# Predicted effect of a lower viscosity on a slipping film

A 5 nm liquid film on a solid breaks up through growing ripples. In panel (b), the wavelength that grows fastest lies where the two curves cross: there, making the ripple 1 % longer gains as much rate from easier flow (mobility) as it loses at fixed mobility.

**Prediction:** divide the viscosity by 2.5, keeping thickness, surface tension, van der Waals forces and slip length $b$ fixed. Mobility rises by the same factor at every wavelength. Both curves show percentage changes, so neither moves, and the crossing stays put.

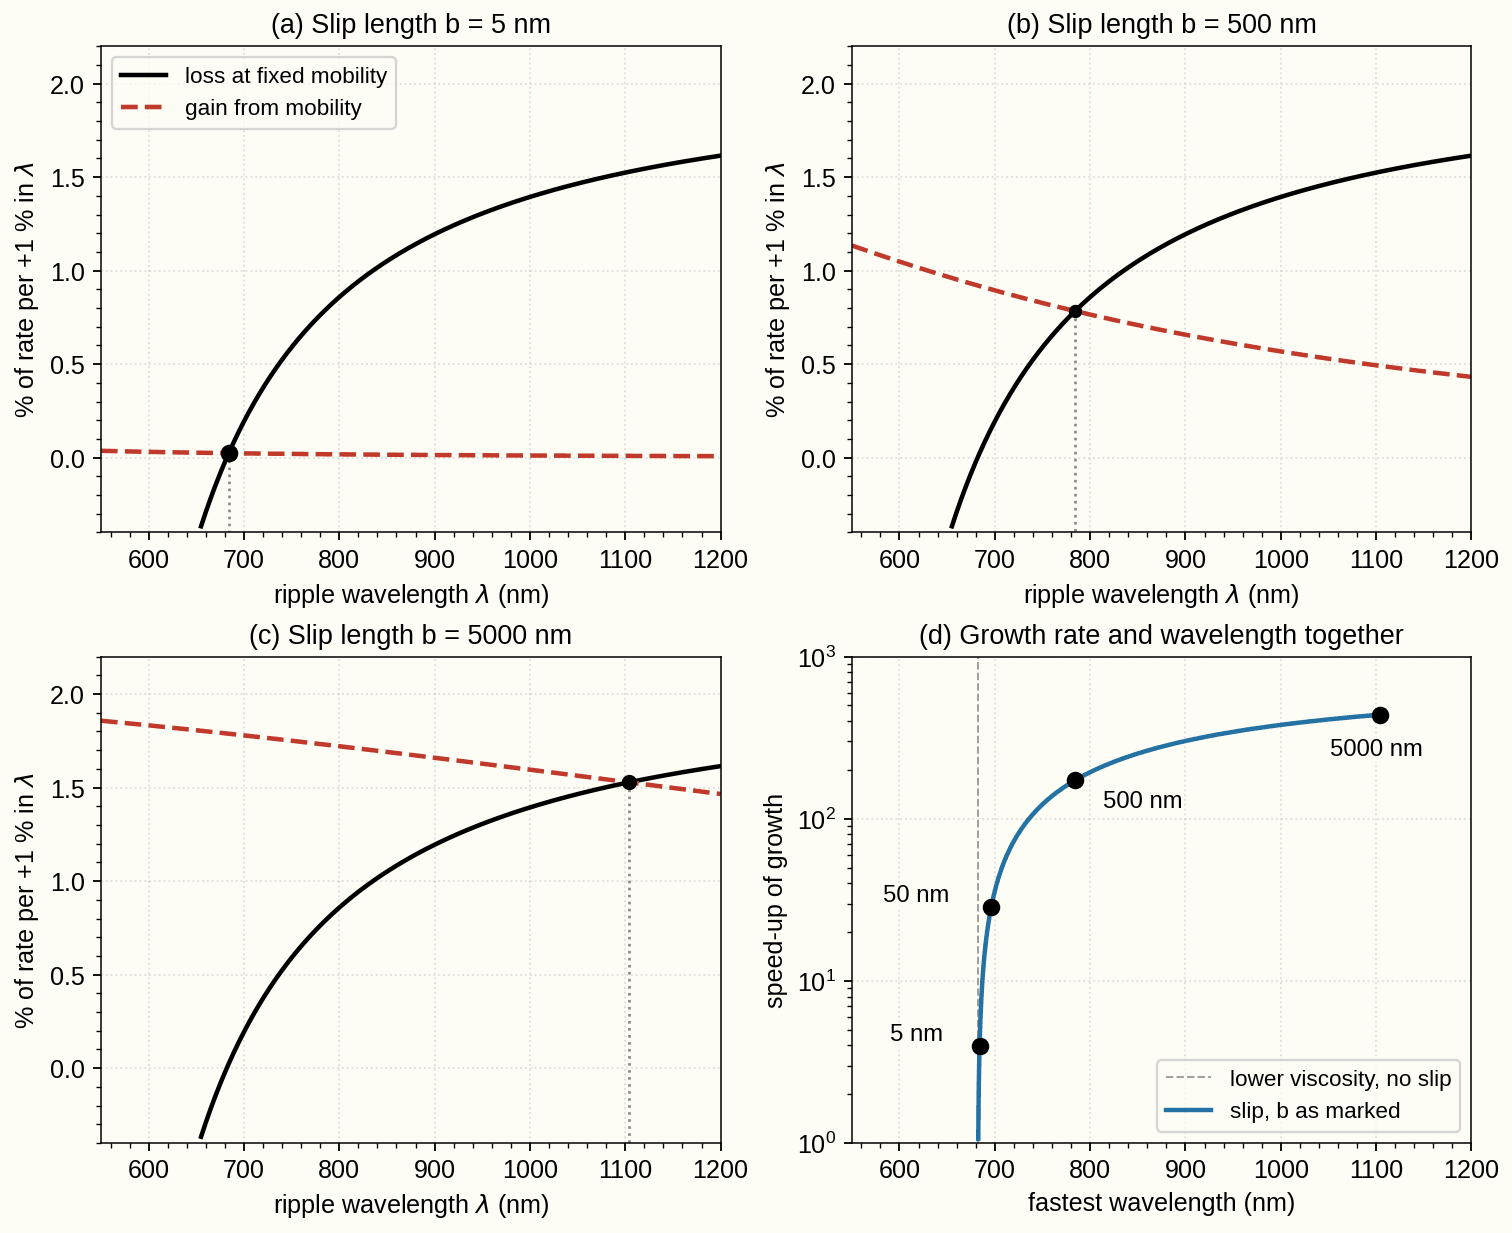

In panel (d), with speed-up still measured against the original film without slip, the whole blue curve should rise by a factor of 2.5. Follow the 500 nm point straight up: it stops almost level with the present 5000 nm point. A clock would then hardly distinguish these two films, but a microscope would: the ripples of one are about 40 % longer.

This linear Stokes-flow calculation thus joins two measurements. Between films matched in thickness, surface tension and van der Waals forces, a faster rate at equal wavelength reveals lower viscosity; a longer wavelength reveals more slip. The test needs strong slip: from the 5 to the 50 nm point, growth speeds up sevenfold but the wavelength rises by only 2 %.